# The lip at an array edge produced by pad bending

When a slowly polishing region adjoins a fast one, the fast region sinks until the pad presses on it lightly enough for both to recede at the same rate. The difference of level far from their boundary is the *plateau depth*. Erosion beyond this depth near the boundary is called *edge-over-erosion*. This section derives the position and size of such a lip for a pad with bending stiffness, determines on which side of the boundary it lies, and bounds the time it needs to form.

## Premises and conventions

The wafer faces upward, and its surface height $h(x,t)$ increases toward the pad. The layout is uniform along one direction in the wafer plane and has period $2W$ along the other, $x$. An active array occupies $0<x<W$ and an oxide field occupies $-W<x<0$. The array consists of nitride-capped lines, of area fraction $\rho$, separated by oxide-filled trenches. A prime denotes $\partial/\partial x$, angle brackets denote the average over one period, and the relief is

$$
\eta=h-\langle h\rangle .
$$

The model rests on five premises.

1. **Pad.** The pad is a thin elastic plate of bending stiffness $B$, in N m. It is joined to a rigid, level backing by a foundation of independent linear springs, whose stiffness $k$ is a pressure per unit compression. Slopes are small, and the plate has neither inertia nor in-plane tension.
2. **Contact.** The plate touches the wafer everywhere and at all times, with contact pressure $p(x,t)\ge 0$. The backing moves so that $\langle p\rangle$ equals a constant applied pressure $P$.
3. **Removal.** Preston's law holds locally, with a uniform sliding speed $V$ and a coefficient $K$ fixed by the material: $K_O$ for oxide and $K_N$ for nitride. The selectivity $s=K_O/K_N$ exceeds 1.
4. **Array.** Within one pitch of the array, nitride and oxide recede at a common rate. The array is treated as a continuum, in which $h$ and $p$ are averages over a pitch.
5. **Layers.** At $t=0$ the surface is flat and a cap of uniform thickness is exposed. Neither the nitride nor the oxide is polished through in the time considered.

Premise 3 reads

$$
\frac{\partial h}{\partial t}=-K(x)\,V\,p(x,t). \tag{1}
$$

In the field $K=K_O$. To find the coefficient $K_A$ of the array, let $r$ be the common recession rate of premise 4. The nitride must then carry the pressure $r/(K_NV)$ and the trench oxide $r/(K_OV)$. Their area-weighted mean is by definition $r/(K_AV)$, so

$$
\frac{1}{K_A}=\frac{\rho}{K_N}+\frac{1-\rho}{K_O},
\qquad
\gamma\equiv\frac{K_O}{K_A}=1+\rho\,(s-1). \tag{2}
$$

Since $s>1$ and $\rho>0$, the ratio $\gamma$ exceeds 1: at equal pressure the array polishes more slowly than the field.

## The pressure exerted by the pad

Let $z(t)$ be the height at which the underside of the plate would lie if the springs were relaxed. By premise 2 the underside follows the wafer, so the springs are compressed by $h-z$ and the plate has curvature $h''$. The elastic energy in one period, per unit length along the lines, is

$$
U=\int_{-W}^{W}\left[\frac{k}{2}(h-z)^2+\frac{B}{2}(h'')^2\right]dx .
$$

Give the plate a small periodic virtual displacement $\varphi(x)$ at fixed $z$. In equilibrium the work of the contact pressure equals the first-order change of $U$:

$$
\int_{-W}^{W}p\,\varphi\,dx
=\int_{-W}^{W}\left[k(h-z)\varphi+Bh''\varphi''\right]dx
=\int_{-W}^{W}\left[k(h-z)+Bh''''\right]\varphi\,dx .
$$

The last form follows from two integrations by parts, whose boundary terms cancel by periodicity. Because $\varphi$ is arbitrary, $p=k(h-z)+Bh''''$. The derivative of a periodic function has zero mean, so averaging gives $P=k(\langle h\rangle-z)$. Subtracting this relation eliminates the position of the backing:

$$
p=P+k\eta+B\eta''''. \tag{3}
$$

Equations (1) and (3) together determine the evolution of the surface.

## Steady polishing imposes a pressure step

Call the state steady when the relief $\eta$ no longer changes. Every point then recedes at one rate $R$, and (1) requires the steady pressure to be $p_s=R/(KV)$. It takes one constant value $p_A$ over the array and another, $p_F$, over the field, with $p_A=\gamma p_F$. The two regions have equal widths, so the load condition is $(p_A+p_F)/2=P$. Hence

$$
p_A=\frac{2\gamma P}{\gamma+1},\qquad
p_F=\frac{2P}{\gamma+1},\qquad
R=\frac{2K_OVP}{\gamma+1}. \tag{4}
$$

Both pressures are positive, in agreement with premise 2. Neither contains $B$ or $k$. The removal law thus fixes a sharp pressure step, and the pad mechanics fixes the relief that is needed to produce it. Define the length

$$
D=\frac{p_A-p_F}{k}=\frac{2P}{k}\,\frac{\gamma-1}{\gamma+1}. \tag{5}
$$

Then $p_s-P=\pm kD/2$, and (3) becomes an equation for the steady relief $\eta_s$:

$$
B\eta_s''''+k\eta_s=\frac{kD}{2}\,\sigma(x), \tag{6}
$$

where $\sigma=+1$ in the array and $\sigma=-1$ in the field. Where the surface is flat, (6) gives $\eta_s=\pm D/2$. The field plateau therefore lies below the array plateau by $D$, which is the plateau depth.

## The profile at a wide edge

Introduce the bending length and a scaled coordinate,

$$
\ell=\left(\frac{4B}{k}\right)^{1/4},\qquad \xi=\frac{x}{\ell}. \tag{7}
$$

A wide edge means the limit $W/\ell\to\infty$, taken with the edge at $x=0$ held in place and the relief bounded. Since $B/\ell^4=k/4$, equation (6) turns into

$$
\frac14\frac{d^4\eta_s}{d\xi^4}+\eta_s=\frac{D}{2}\operatorname{sgn}\xi . \tag{8}
$$

The right side has a finite jump, so the fourth derivative is bounded. The relief and its first three derivatives are consequently continuous at the edge.

A homogeneous solution $e^{\lambda\xi}$ requires $\lambda^4=-4$, whose roots are $\lambda=\pm1\pm i$. Every nonzero combination of these four exponentials is unbounded in at least one direction, so the bounded solution of (8) is unique. If $\eta_s(\xi)$ solves (8), so does $-\eta_s(-\xi)$, and uniqueness makes the solution odd. Its second derivative is then odd as well. A continuous odd function vanishes at the origin, which gives two conditions:

$$
\eta_s(0)=0,\qquad \eta_s''(0)=0 .
$$

For $\xi>0$, boundedness selects the roots $-1\pm i$:

$$
\eta_s=\frac{D}{2}+e^{-\xi}\,(a\cos\xi+b\sin\xi),
\qquad
\frac{d^2\eta_s}{d\xi^2}=2e^{-\xi}\,(a\sin\xi-b\cos\xi).
$$

The first condition gives $a=-D/2$ and the second gives $b=0$. Continuing the result as an odd function,

$$
\eta_s(x)=\frac{D}{2}\,\operatorname{sgn}(x)\left[1-e^{-|x|/\ell}\cos\frac{x}{\ell}\right]. \tag{9}
$$

The first and third derivatives of this function are even, so they match across the edge, and all four continuity conditions are met.

Measure the erosion depth downward from the array plateau, $d=D/2-\eta_s$. With $u=|x|/\ell$ as the scaled distance from the edge on either side,

$$
d=
\begin{cases}
\dfrac{D}{2}\,e^{-u}\cos u & \text{in the array},\\[2ex]
D\left(1-\dfrac12\,e^{-u}\cos u\right) & \text{in the field}.
\end{cases} \tag{10}
$$

At the edge itself $d=D/2$.

## Position and size of the lip

In the field, $d$ exceeds the plateau depth wherever $\cos u<0$. The first such band is $\pi/2<u<3\pi/2$, of width $\pi\ell$. Differentiating the field branch of (10) gives

$$
\frac{dd}{du}=\frac{D}{2}\,e^{-u}(\cos u+\sin u)
=\frac{D}{\sqrt2}\,e^{-u}\sin\!\left(u+\frac{\pi}{4}\right).
$$

The slope vanishes at $u_n=3\pi/4+n\pi$, with $n=0,1,2,\dots$ There $\cos u_n=-(-1)^n/\sqrt2$, and so

$$
d(u_n)-D=(-1)^n\,\frac{D}{2\sqrt2}\,e^{-3\pi/4}\,e^{-n\pi}.
$$

The extrema alternate in sign, and each is smaller than the preceding one by the factor $e^{-\pi}$. The deepest point of the surface is therefore the trough with $n=0$. Its distance $x_*$ from the edge and its extra depth $\delta$ are

$$
\boxed{\;x_*=\frac{3\pi}{4}\left(\frac{4B}{k}\right)^{1/4},
\qquad
\delta=\frac{e^{-3\pi/4}}{2\sqrt2}\,D\;} \tag{11}
$$

The extra erosion is 3.35 percent of the plateau depth. Four consequences follow.

**Bending stiffness sets the position but not the size.** The position depends on the pad through $B/k$ and is independent of load, speed and selectivity. The size is proportional to $D$ and is independent of $B$. Multiplying $B$ by 16 doubles the distance of the trough from the edge and leaves its depth unchanged.

**Bending sustains the trough.** At the trough the springs are compressed less than on the field plateau, by $\delta$, yet the pressure must still be $p_F$. Equation (6) shows that the plate supplies the difference, $B\eta_s''''=k\delta$. For $B=0$ the same equation gives the plain step $\eta_s=\sigma D/2$, which has no lip.

**The array carries a matching crest.** Because (9) is odd, the surface at the distance $x_*$ inside the array stands above the array plateau by $\delta$. By premise 5 the remaining nitride is thickest there. It is thinnest at the edge, where it has lost $D/2$ more than on the plateau. The cap thickness thus spans the range $D/2+\delta$, and the whole surface spans $D+2\delta$.

**The trough lies on the faster side.** For a nitride-capped array that side is the oxide field. If the lines are instead made of a material that polishes faster than the oxide, then $s<1$ and $\gamma<1$. The derivation of (9) still holds, with $D$ negative. The array is then the sunken region, and the trough, of extra depth $|\delta|$, lies at the distance $x_*$ inside the array edge.

## Regions of finite width

For finite $w=W/\ell$, the periodic solution of (6) is unique, because the operator multiplies a Fourier component of wavenumber $q$ by the positive number $k+Bq^4$. The right side of (6) is odd about each edge, so the relief is too. Thus $\eta_s$ and $\eta_s''$ vanish at both $\xi=0$ and $\xi=w$. Consider

$$
F(\xi)=\cosh\xi\,\cos(w-\xi)+\cos\xi\,\cosh(w-\xi).
$$

This is a combination of the four homogeneous solutions. It has equal end values, $F(0)=F(w)=\cosh w+\cos w>0$, and its second derivative,

$$
\frac{d^2F}{d\xi^2}=2\sinh\xi\,\sin(w-\xi)+2\sin\xi\,\sinh(w-\xi),
$$

vanishes at both ends. All four conditions are therefore satisfied by

$$
\eta_s=\frac{D}{2}\left[1-\frac{F(\xi)}{\cosh w+\cos w}\right],
\qquad 0\le\xi\le w, \tag{12}
$$

with the odd continuation in the field. As $w\to\infty$ at fixed $\xi$, the quotient in the bracket tends to $e^{-\xi}\cos\xi$, and (9) is recovered. For $w>2\pi$, the value $F(\pi)=-[\cosh(w-\pi)+\cosh\pi\,\cos w]$ is negative, so the maximum of (12) exceeds $D/2$. This excess is the size of the lip to be compared with (11).

## Approach to the steady state

It remains to show that the flat initial surface evolves toward this profile. Keep $W$ finite and $\gamma>1$, and define the departures $v=\eta-\eta_s$ and $g=p-p_s$. Both have zero mean, and (3) gives $g=kv+Bv''''$. Equation (1) becomes $\partial h/\partial t=-R-KVg$. Subtracting its average leaves

$$
\frac{\partial v}{\partial t}=-V\left(Kg-\langle Kg\rangle\right).
$$

Expand $v=\sum_{n\ne0}v_ne^{iq_nx}$ with $q_n=n\pi/W$, and write $\kappa_n=k+Bq_n^4$. The Fourier coefficients of $g$ are $\kappa_nv_n$. As a measure of the departure take

$$
E=\left\langle kv^2+B(v'')^2\right\rangle=\sum_{n\ne0}\kappa_n|v_n|^2 .
$$

Parseval's theorem and $\kappa_n\ge k$ give $\langle g^2\rangle=\sum\kappa_n^2|v_n|^2\ge kE$. Using $\langle g\rangle=0$ and $K\ge K_A$,

$$
\frac{dE}{dt}=2\left\langle g\,\frac{\partial v}{\partial t}\right\rangle
=-2V\langle Kg^2\rangle\le-2K_AVk\,E .
$$

Integration yields

$$
E(t)\le E(0)\,e^{-2t/\tau},\qquad \tau=\frac{1}{K_AVk}. \tag{13}
$$

To turn this into a bound on the height at every point, apply the Cauchy–Schwarz inequality to the Fourier series: $v^2\le E\sum_{n\ne0}1/\kappa_n$. The terms decrease with $|n|$, so the sum is bounded by the corresponding integral:

$$
\sum_{n\ne0}\frac{1}{\kappa_n}\le\frac{W}{\pi}\int_{-\infty}^{\infty}\frac{dq}{k+Bq^4}=\frac{W}{k\ell}.
$$

At $t=0$ the surface is flat, so $p=P$ and $g=P-p_s=\mp kD/2$. It follows that $E(0)\le\langle g^2\rangle/k=kD^2/4$. Combining the three bounds,

$$
|\eta-\eta_s|\le\frac{D}{2}\sqrt{\frac{W}{\ell}}\;e^{-t/\tau}. \tag{14}
$$

In particular, the relief lies everywhere within $\delta/4$ of its steady value from the time

$$
t_*=\tau\,\ln\!\left(\frac{2D}{\delta}\sqrt{\frac{W}{\ell}}\right) \tag{15}
$$

onward.

The material consumed meanwhile can also be bounded. Dividing (1) by $K$ and averaging gives $d\langle h/K\rangle/dt=-VP$. The mean height weighted by $1/K$ therefore falls at the rate $VP/\langle1/K\rangle$, which equals $R$ by (4), throughout the transient. No point lies below this mean by more than the peak-to-valley range of the relief. The thickness removed at any point up to $t_*$ is thus at most $Rt_*$, plus the steady peak-to-valley range, plus $\delta/2$. Layers thicker than this satisfy premise 5 up to $t_*$.

## Numerical illustration

Take a nitride-capped array with $\rho$ = 0.5 beside an oxide field, each of width $W$ = 4 mm, polished at $P$ = 20 kPa and $V$ = 1 m/s. The following are assumed parameters of a model system, and the results are those of the model:

- Preston coefficients $K_O$ = 10⁻¹³ Pa⁻¹ and $K_N$ = 2 × 10⁻¹⁴ Pa⁻¹;
- foundation stiffness $k$ = 1 kPa/nm and bending stiffness $B$ = 0.001 N m;
- a nitride cap 200 nm thick, with the oxide at least as thick.

The selectivity is $s$ = 5.0, and (2) gives $\gamma$ = 3.0. By (4) the steady pressures are 30 kPa on the array and 10 kPa on the field, and both regions recede at 1 nm/s. Equation (5) gives the plateau depth $D$ = 20 nm, and (7) gives the bending length $\ell$ = 0.251 mm. From (11), the lip has $\delta$ = 0.670 nm and lies at $x_*$ = 0.593 mm from the edge. The wide-edge profile (10) has these features:

| Location | Position $x$ (mm) | Depth $d$ below the array plateau (nm) |
|---|---|---|
| Array plateau | large and positive | 0 |
| Crest in the array | 0.593 | -0.67 |
| Array edge | 0 | 10.00 |
| Trough in the field | −0.593 | 20.67 |
| Field plateau | large and negative | 20.00 |

The layout has $w$ = 15.9. The maximum of the finite-width profile (12) corresponds to a lip of 3.351 percent of $D$, against 3.351 percent from (11), so the wide-edge result applies to this layout.

The wide-edge solution (9) is plotted for $D$ = 20 nm and $k$ = 1 kPa/nm, with $B$ = 0.001 N m, with a pad 16 times as stiff in bending, and with $B=0$, which gives the plain step. Bending rounds the step and overshoots each plateau by $\delta$ = 0.670 nm, leaving a trough in the field and a crest in the array, marked for the first pad at $x_*$ = 0.593 mm from the edge. The stiffer pad moves both twice as far from the edge without changing their size.

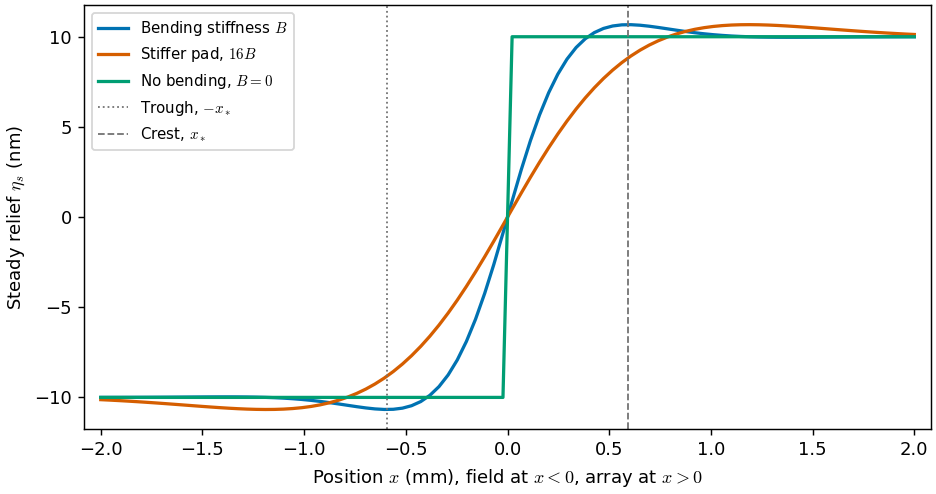

Equation (13) gives $\tau$ = 30 s, and (15) gives $t_*$ = 164 s. Up to that time at most 186 nm has been removed at any point, which is less than the thickness of the cap. At $t_*$ the oxide at the position of the trough already lies at least 0.334 nm below the centre of the field. The steady profile that the surface is approaching has its deepest point in the oxide field, 0.593 mm from the array edge and 0.670 nm below the field plateau.